# Notes: no self-trapping transition, checked on a two-mode polaron

**General statement.** I consider one electron of mass $m>0$ in an infinite flat channel, at a fixed height $z>0$ above a polar gate oxide whose surface phonon has the constant energy $\hbar\omega>0$. For total wave vector $\mathbf P$, in the frame moving with the electron,

$$H(\mathbf P)=\frac{1}{2}\,\frac{\hbar^2}{m}\Big(\mathbf P-\sum_{\mathbf q}\mathbf q\,b^\dagger_{\mathbf q}b_{\mathbf q}\Big)^2+\hbar\omega\sum_{\mathbf q}b^\dagger_{\mathbf q}b_{\mathbf q}-\sqrt\alpha\sum_{\mathbf q}V_q(b_{\mathbf q}+b^\dagger_{\mathbf q}),$$

with real $V_q\propto q^{-1/2}e^{-qz}$, which is square-integrable over the plane. Let $E(\mathbf P)$ be the bottom of the spectrum. The Gerlach–Löwen theorem says:

- the essential spectrum starts at $E(0)+\hbar\omega$;
- $e^{-\tau H(0)}$ is positivity improving for $\tau>0$, and $E(\mathbf P)\ge E(0)$;
- the ground state of $H(0)$ is therefore a simple, isolated eigenvalue, so energy, inverse mass and phonon number are analytic in $\alpha$ for finite $\alpha\ge0$.

I want the smallest model in which I can see each part.

**Model.** I take a chain of spacing $a$ with electron energy $-t\cos ka$, $t>0$, and two phonon modes, $q=0$ (operator $b_0$) and $q=\pi/a$ (operator $b$). Both have energy $\hbar\omega$ and coupling $g>0$:

$$H=-t\cos ka+\hbar\omega(b_0^\dagger b_0+b^\dagger b)-g(b_0+b_0^\dagger)-g(-1)^{x/a}(b+b^\dagger).$$

By definition of the model, mode $b$ holds at most one phonon. Here $g^2$ plays the part of $\alpha$.

The uniform mode is a displaced oscillator with levels $n\hbar\omega-g^2/(\hbar\omega)$ for integer $n\ge0$. For the other mode, total wave number $P$ leaves two states: no phonon with $k=P$, or one phonon with $k=P-\pi/a$. With $\kappa=Pa$,

$$h(\kappa)=\begin{pmatrix}-t\cos\kappa&-g\\-g&t\cos\kappa+\hbar\omega\end{pmatrix}.$$

With $W=\hbar\omega/2$, in the displacement basis $(|0\rangle\pm|1\rangle)/\sqrt2$ this becomes

$$h(\kappa)=\begin{pmatrix}W-g&-D\\-D&W+g\end{pmatrix},\qquad D(\kappa)=W+t\cos\kappa.$$

**Solution.** With $A(\kappa)=\sqrt{D^2+g^2}$, the lower eigenvalue is $\varepsilon(\kappa)=W-A(\kappa)$, and

$$e^{-\tau h}=e^{-W\tau}\left[\cosh A\tau+\frac{\sinh A\tau}{A}\begin{pmatrix}g&D\\D&-g\end{pmatrix}\right].$$

At $\kappa=0$ every entry is positive, because $D>0$ and $g<A$. This is positivity improvement. Since $|D(\kappa)|\le D(0)$, I also get $\varepsilon(\kappa)\ge\varepsilon(0)$.

The total energy is $E(P)=\varepsilon(\kappa)-g^2/(\hbar\omega)$. At $P=0$ the internal gap is twice $A(0)$. Since $A(0)>t+W>\hbar\omega/2$, this gap exceeds $\hbar\omega$, so the first excited level is the ground state plus one uniform phonon, at $E(0)+\hbar\omega$.

Expanding $\varepsilon$ to order $\kappa^2$, and differentiating $E(0)$ with respect to $\hbar\omega$, I find with $A_0=A(0)$

$$\frac{m^*}{m}=\frac{A_0}{t+W},\qquad N=\frac{g^2}{(\hbar\omega)^2}+\frac12\left(1-\frac{t+W}{A_0}\right).$$

All three quantities depend on $s=g^2$ through polynomials and $A_0=\sqrt{(t+W)^2+s}$. The branch point lies at $s=-(t+W)^2$, so nothing singular happens for $s\ge0$.

**A false transition.** Now I force a product of an electron state and a phonon state. The electron mixes $k=0$ and $k=\pi/a$ with amplitudes $\cos(\theta/2)$ and $\sin(\theta/2)$; mode $b$ mixes zero and one phonon likewise with angle $\varphi$. Leaving out the common uniform-mode shift, the energy is

$$-t\cos\theta+W(1-\cos\varphi)-g\sin\theta\sin\varphi.$$

Minimising over both angles gives

$$\varepsilon_{\rm pr}=\begin{cases}-t,&s\le tW,\\ W-\sqrt{(W^2+s)(t^2+s)/s},&s>tW.\end{cases}$$

Above $s=tW$ the minimum has $\sin\theta\ne0$: the electron favours one sublattice, which is self-trapping in miniature. The second derivative in $s$ jumps from 0 to $-1/[tW(t+W)]$. But in this regime

$$A_0^2-(W-\varepsilon_{\rm pr})^2=tW\left(2-\frac{tW}{s}\right)>0,$$

so the true ground state lies lower. It has definite $P$ and no sublattice preference. The transition belongs to the product form.

**Numbers.** I assume model parameters $t=$ 10 meV and $\hbar\omega=$ 80 meV, and three assumed couplings. The false transition then sits at $g=$ 20.0 meV.

| $g$ (meV) | $\varepsilon(0)$ (meV) | $\varepsilon(\pi)$ (meV) | $\varepsilon_{\rm pr}$ (meV) | $m^*/m$ | $N$ |
|---|---|---|---|---|---|
| 10 | −11.0 | 8.38 | −10.0 | 1.02 | 0.0253 |
| 40 | −24.0 | −10.0 | −18.3 | 1.28 | 0.360 |
| 80 | −54.3 | −45.4 | −50.1 | 1.89 | 1.24 |

The first row lies below the false transition, the other two above it. The same analytic formulas give $\varepsilon(0)$, $m^*/m$ and $N$ in all three.

The ground-state energy without the uniform-mode shift, exact and in product form, is plotted against $g$ for $t=$ 10 meV and $\hbar\omega=$ 80 meV. The product energy stays flat up to the false transition at $g=$ 20.0 meV and only then bends down, while the exact energy falls smoothly through that point and lies lower for all $g>0$.

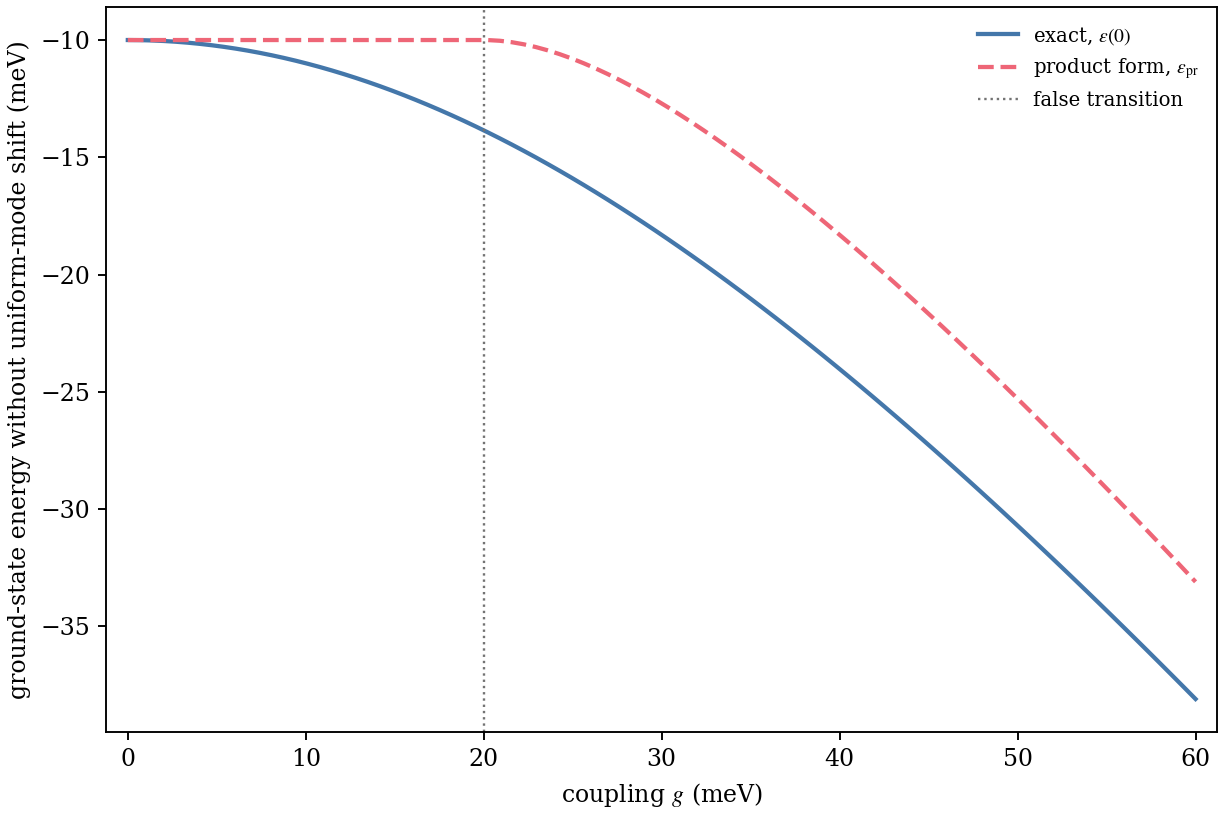

**Comparison with the theorem.**

- *Positivity and ordering:* both appear directly, through $D(0)>0$ and $|D(\kappa)|\le D(0)$.
- *Threshold:* with two modes $H(P)$ has discrete levels and no essential spectrum. The level $E(0)+\hbar\omega$ stands in for its lower edge; in the infinite plane, a continuum of phonon modes turns it into that edge.
- *Analyticity:* the model shows it by formula. The theorem gets it from a simple eigenvalue separated by $\hbar\omega$ from the essential spectrum, using analytic perturbation theory in $\sqrt\alpha$; the symmetry $b_{\mathbf q}\to-b_{\mathbf q}$ makes the energy even in $\sqrt\alpha$, which covers $\alpha=0$.